\subsection*{Question: does the Richards--Wolf spot survive a Gaussian beam in the pupil?}

I write lines in a resin by two-photon absorption at 780~nm with an oil lens of NA 1.4. For an $x$-polarised beam and an aplanatic lens I use the focal field
\begin{equation}
E_x=-iA(I_0+I_2\cos2\phi),\quad E_y=-iA\,I_2\sin2\phi,\quad E_z=-2A\,I_1\cos\phi ,
\label{eq:rw}
\end{equation}
which is derived for a uniformly filled pupil. My beam is Gaussian. Where does the uniform pupil enter, and by how much do the two widths of the written spot change when I drop it?

\subsection*{Answer}

The uniform pupil enters as a factor 1 inside the integrals $I_0,I_1,I_2$. A Gaussian beam changes the integrals and leaves the angular form of \eqref{eq:rw} intact. For a beam whose $1/e$ field radius is 2 times the pupil radius (an assumed value), the first correction widens the spot by 0.44\% along the polarisation and by 2.3\% across it.

\subsubsection*{Where the assumption enters}

Take the time factor $e^{-i\omega t}$, light travelling towards $+z$, the focus at the origin, and $k=2\pi n/\lambda$ in the immersion medium. The observation point has cylindrical coordinates $(\rho,\phi,z)$. A ray heading for the focus has direction
\begin{equation}
\mathbf s=(\sin\theta\cos\psi,\ \sin\theta\sin\psi,\ \cos\theta),\qquad 0\le\theta\le\alpha,\quad \sin\alpha=\mathrm{NA}/n .
\end{equation}
The lens turns each ray in its meridional plane. It keeps the azimuthal field component and rotates the radial one, so an $x$-polarised input leaves with the unit polarisation
\begin{equation}
\mathbf e=\begin{pmatrix}\cos\theta\cos^2\psi+\sin^2\psi\\ -(1-\cos\theta)\sin\psi\cos\psi\\ -\sin\theta\cos\psi\end{pmatrix}.
\end{equation}
The sine condition places the ray at pupil height $h=f\sin\theta$, where $f$ is the radius of the reference sphere. Conservation of power in a lossless lens then gives the amplitude factor $\sqrt{\cos\theta}$.

Let the incident amplitude be $E_0\,l(\theta)$, with $l(0)=1$ and the constant index factor of the lens absorbed in $E_0$. Up to a constant phase, the Debye integral over the cone of rays is
\begin{equation}
\mathbf E=-\frac{ikfE_0}{2\pi}\int_0^\alpha\!\!\int_0^{2\pi} l(\theta)\sqrt{\cos\theta}\;\mathbf e\;e^{ik\mathbf s\cdot\mathbf r}\sin\theta\,d\psi\,d\theta .
\end{equation}
The azimuthal integrals follow from
\begin{equation}
\int_0^{2\pi}\!\cos(m\psi)\,e^{iv\cos(\psi-\phi)}d\psi=2\pi i^mJ_m(v)\cos m\phi ,
\end{equation}
and from the same relation with sines in place of $\cos m\psi$ and $\cos m\phi$. They give \eqref{eq:rw} with $A=kfE_0/2$ and
\begin{align}
I_0&=\int_0^\alpha l\,\sqrt{\cos\theta}\,\sin\theta\,(1+\cos\theta)\,J_0(k\rho\sin\theta)\,e^{ikz\cos\theta}d\theta,\\
I_1&=\int_0^\alpha l\,\sqrt{\cos\theta}\,\sin^2\theta\,J_1(k\rho\sin\theta)\,e^{ikz\cos\theta}d\theta,\\
I_2&=\int_0^\alpha l\,\sqrt{\cos\theta}\,\sin\theta\,(1-\cos\theta)\,J_2(k\rho\sin\theta)\,e^{ikz\cos\theta}d\theta .
\end{align}
The uniform pupil is the choice $l=1$. Since $l$ does not depend on $\psi$, it plays no part in the azimuthal integrals. The factors $\cos2\phi$, $\sin2\phi$ and $\cos\phi$ therefore hold for every rotationally symmetric $l$.

\subsubsection*{The first correction}

A centred Gaussian beam with a flat phase and $1/e$ field radius $w$, in a pupil of radius $a=f\sin\alpha$, has
\begin{equation}
l=e^{-\beta s^2}=1-\beta s^2+O(\beta^2),\qquad s=\frac{\sin\theta}{\sin\alpha},\qquad \beta=\frac{a^2}{w^2}.
\end{equation}
Each integral is linear in $l$. For any combination $F[l]$ of them define
\begin{equation}
m_F=\frac{F[s^2]}{F[1]},\qquad\text{so that}\qquad F[l]=F[1]\,(1-\beta m_F)+O(\beta^2).
\end{equation}

In the focal plane, with $u=k\rho$, the combinations needed are
\begin{equation}
P_0=I_0(0),\qquad P_x=I_0+I_2,\qquad P_y=I_0-I_2,\qquad L=2I_1 .
\end{equation}
The intensity $|\mathbf E|^2$ relative to its value at the focus is, along $x$ ($\phi=0$) and along $y$ ($\phi=\pi/2$),
\begin{equation}
g_x=\frac{P_x^2+L^2}{P_0^2},\qquad g_y=\frac{P_y^2}{P_0^2}.
\end{equation}
The axial field contributes to $g_x$ and vanishes on the $y$ axis. At fixed $u$, the Gaussian changes these by
\begin{align}
\delta g_x&=2\beta\left[\frac{P_x^2}{P_0^2}\,(m_{P_0}-m_{P_x})+\frac{L^2}{P_0^2}\,(m_{P_0}-m_L)\right],\label{eq:dgx}\\
\delta g_y&=2\beta\,\frac{P_y^2}{P_0^2}\,(m_{P_0}-m_{P_y}),\label{eq:dgy}
\end{align}
with the uniform-pupil integrals on the right.

Let the edge of the spot be the contour $g=q$. Keeping $g$ equal to $q$ while $\beta$ grows from zero requires $\delta g+(\partial g/\partial u)\,\delta u=0$, hence
\begin{equation}
\delta u_j=-\frac{\delta g_j}{\partial g_j/\partial u}\bigg|_{u=u_j},\qquad j=x,y .
\label{eq:du}
\end{equation}
This is the first correction to each half-width. The contour is relative to the peak, so the laser power drops out.

\subsubsection*{How large it is for the written spot}

The model takes a resin matched to the oil, with an assumed index $n=1.52$ for both, and a dose proportional to $|\mathbf E|^4$. Half of the peak dose then lies at $q=1/\sqrt2$. The assumed beam, $w=2\,a$, gives $\beta=0.250$, and the field at the pupil rim is 0.779 of that at the centre.

On the $x$ contour the ratios are
\begin{equation}
m_{P_0}=0.507,\qquad m_{P_x}=0.462,\qquad m_L=0.677.
\end{equation}
The two terms of \eqref{eq:dgx} thus have opposite signs. Per unit $\beta$, the transverse field adds 0.0523 to $g_x$ and the axial field adds $-0.0433$. Weakening the rim broadens the transverse part of the spot, and it also weakens the axial lobes that stretch the spot along $x$. On the $y$ contour $m_{P_y}=0.474$ lies below $m_{P_0}$, and there is no axial term to oppose the broadening.

The split of \eqref{eq:dgx} into a transverse and an axial term is plotted per unit $\beta$ against $u=k\rho$, together with \eqref{eq:dgy}, for NA 1.4 and $n=1.52$. At the $x$ contour, $u_x=1.66$, the negative axial term cancels most of the transverse one. At the $y$ contour, $u_y=1.18$, the positive change stands alone.

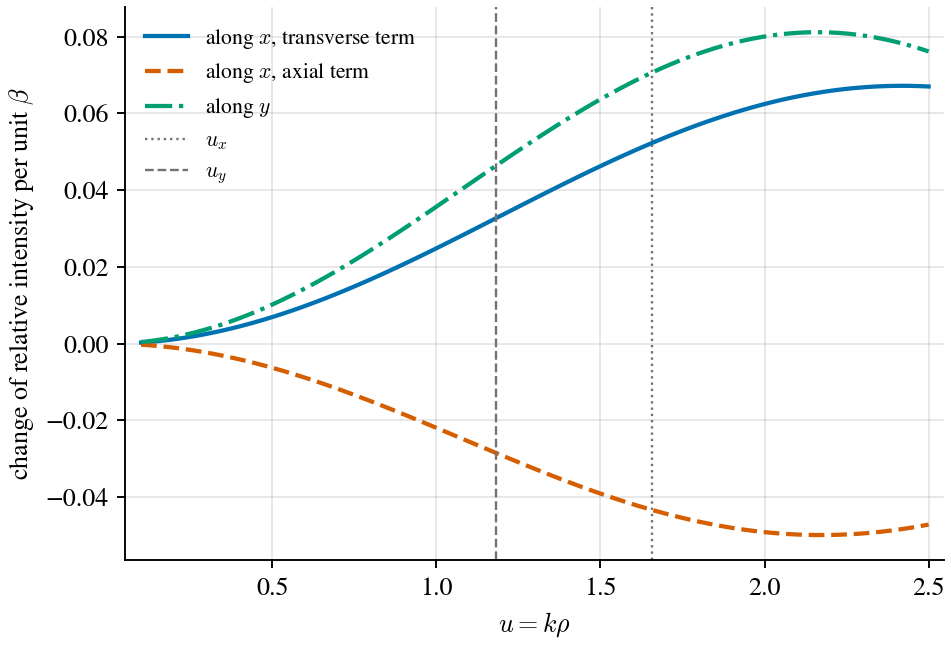

With \eqref{eq:du} the relative changes of width are
\begin{equation}
\frac{\delta u_x}{u_x}=0.0175\,\beta,\qquad \frac{\delta u_y}{u_y}=0.0916\,\beta .
\end{equation}
The first coefficient is less than a quarter of the second. The full widths at half dose, $W_j=2u_j/k$, are:

\begin{center}
\begin{tabular}{lccc}
Pupil & $W_x$ (nm) & $W_y$ (nm) & $W_x/W_y$\\
\hline
Uniform & 270.8 & 193.2 & 1.402\\
Uniform plus first correction & 272.0 & 197.6 & 1.376\\
Gaussian, integrals in full & 272.2 & 197.8 & 1.376\\
\end{tabular}
\end{center}

The last row solves $g_j=q$ with $l=e^{-\beta s^2}$ unexpanded. The first correction amounts to 1.2~nm along the polarisation and 4.4~nm across it. The spot stays elongated along $x$, but less so than with a uniform pupil, because the Gaussian widens mainly its short axis.